Hydrogen and chlorine on silicon: limits and scaling of the exchange law

1. The law

Model a silicon surface as a fixed set of equivalent, non-interacting sites, each empty (*) or holding one H or Cl atom. The sites are in equilibrium at temperature T with an ideal gas of H₂ and HCl through

H₂ + 2* = 2H* (adsorption),
H* + HCl = Cl* + H₂ (exchange).

Define P = p_H₂ + p_HCl and r = p_HCl/p_H₂ in the equilibrium gas. Each gas has chemical potential μ = μ° + kT ln(p/p°), with Boltzmann's constant k and standard pressure p°. Let g_H and g_Cl be the free energies of occupied sites relative to an empty one.

Predict: does the fraction of empty sites enter the ratio of Cl to H?

Equilibrium requires μ_H = μ_H₂/2 and μ_Cl = μ_HCl − μ_H₂/2. The three states of a site have grand-canonical weights 1, a = exp[(μ_H − g_H)/kT] and b = exp[(μ_Cl − g_Cl)/kT]. The empty fraction and the coverages are therefore

θ₀ = 1/(1 + a + b), θ_H = aθ₀, θ_Cl = bθ₀.

Substituting the chemical potentials gives

a = √(p_H₂/P_H), P_H = p° exp(ΔG_a/kT),
b = aKr, K = exp(−ΔG_x/kT),

where ΔG_a = 2g_H − μ°_H₂ and ΔG_x = g_Cl + μ°_H₂ − g_H − μ°_HCl. Dividing the coverages cancels θ₀:

θ_Cl/θ_H = K p_HCl/p_H₂ = Kr.

At fixed gas composition the ratio is also independent of P.

2. Dimensional analysis

Predict: how many dimensionless groups control the coverages?

Exchange has one gas molecule on each side, so p° cancels from K. Adsorption consumes a molecule and supplies a pressure scale, P_H, at which pure H₂ fills half the sites. The three pressures p_H₂, p_HCl and P_H form two independent ratios, leaving three groups: K, r and P/P_H. They enter through two combinations,

u = Kr,
z = a + b = √(P/P_c), with P_c = P_H(1 + r)/(1 + Kr)².

The filled fraction is θ = z/(1 + z), and chlorine's share of it is f = u/(1 + u). Thus θ_Cl = fθ and θ_H = (1 − f)θ.

Write each ΔG as ΔH − TΔS, with p° = 100000 Pa and these assumed, temperature-independent parameters:

adsorption: ΔH_a = −2.0 eV, ΔS_a/k = −15;
exchange: ΔH_x = −0.6 eV, ΔS_x/k = −2.

All numerical results below belong to this model. At T = 900 K, K = 310 and P_H = 2.06 Pa.

3. Composition

Predict: how much HCl makes the two coverages equal?

The crossover is u = 1, or r = 1/K = 0.00323. Geometric series give the two sides:

u ≪ 1: f = u − u² + …
u ≫ 1: 1 − f = 1/u − 1/u² + …

The leading terms overestimate the minority share by the relative amounts u and 1/u. Raising f from 0.1 to 0.9 takes u from 0.111 to 9, a factor of 81 in r. For r = 0.01, u = 3.10 and f = 0.756.

4. Pressure

Predict: is the pressure crossover as narrow as the composition crossover?

Half the sites are filled at z = 1, or P = P_c. On either side,

P ≪ P_c: θ = √(P/P_c) − P/P_c + …
P ≫ P_c: θ₀ = √(P_c/P) − P_c/P + …

Because z grows as √P, raising θ from 0.1 to 0.9 takes a factor of 6561 in P, the square of the composition factor. For r = 0.01, P_c = 0.124 Pa, and the coverages are:

P = 0.001 Pa: θ₀ = 0.918, θ_H = 0.0201, θ_Cl = 0.0623
P = 0.1 Pa: θ₀ = 0.527, θ_H = 0.115, θ_Cl = 0.358
P = 1000 Pa: θ₀ = 0.0110, θ_H = 0.241, θ_Cl = 0.748

The surface goes from mostly empty to nearly full while θ_Cl/θ_H stays at 3.10.

The total pressure P is varied in the plot of θ₀, θ_H and θ_Cl, with T = 900 K and r = 0.01 held fixed. Both coverages grow as √P well below P_c = 0.124 Pa and level off well above it, where θ₀ falls as 1/√P. On the logarithmic axes the Cl and H curves keep the same vertical separation throughout, a factor of Kr, whatever the fraction of empty sites.

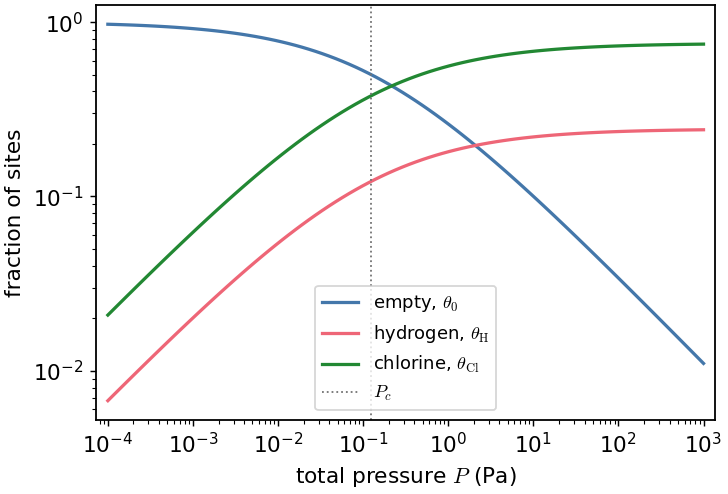

Predict: can pressure alone put chlorine on half of all sites?

That requires b = 1 + a, or a(u − 1) = 1, which has a solution if u > 1. The pressure is then P_H(1 + r)/(u − 1)², here 0.473 Pa.

5. How composition moves the pressure crossover

Predict: does replacing H₂ by HCl at fixed P fill or empty the surface?

Differentiation gives

d ln P_c/dr = [1 − K(2 + r)]/[(1 + r)(1 + Kr)].

For K > 1/2, P_c falls with r, so the surface fills. For K < 1/2, it first empties, reaching its lowest θ at r = 1/K − 2.

For K ≫ 1, as in this model, expanding P_c gives three regimes:

r ≪ 1/K: P_c/P_H ≈ 1 + r − 2u
1/K ≪ r ≪ 1: P_c/P_H ≈ [1 + r − 2/(Kr)]/(Kr)²
r ≫ 1: P_c/P_H ≈ [1 + (1 − 2/K)/r]/(K²r)

The first crossover, r = 1/K, marks the change of majority on the surface. The second, r = 1, marks the change of majority in the gas.

6. Temperature

Predict: with exothermic exchange, which adsorbate does heating favour?

Write u = u_∞ exp(ε), with ε = −ΔH_x/kT > 0 and u_∞ = r exp(ΔS_x/k). Heating lowers ε and so raises hydrogen's share. The model's limits are

ε ≪ 1: u = u_∞(1 + ε + …),
ε → ∞: 1 − f = exp(−ε)/u_∞ − exp(−2ε)/u_∞² + …

If u_∞ < 1, the coverages become equal at ε = −ln u_∞, that is, at

T_c = ΔH_x/(k ln u_∞).

For r = 0.01, u_∞ = 0.00135 and T_c = 1054 K. At every pressure the model surface carries more chlorine than hydrogen below T_c, including at 900 K, and more hydrogen than chlorine above it.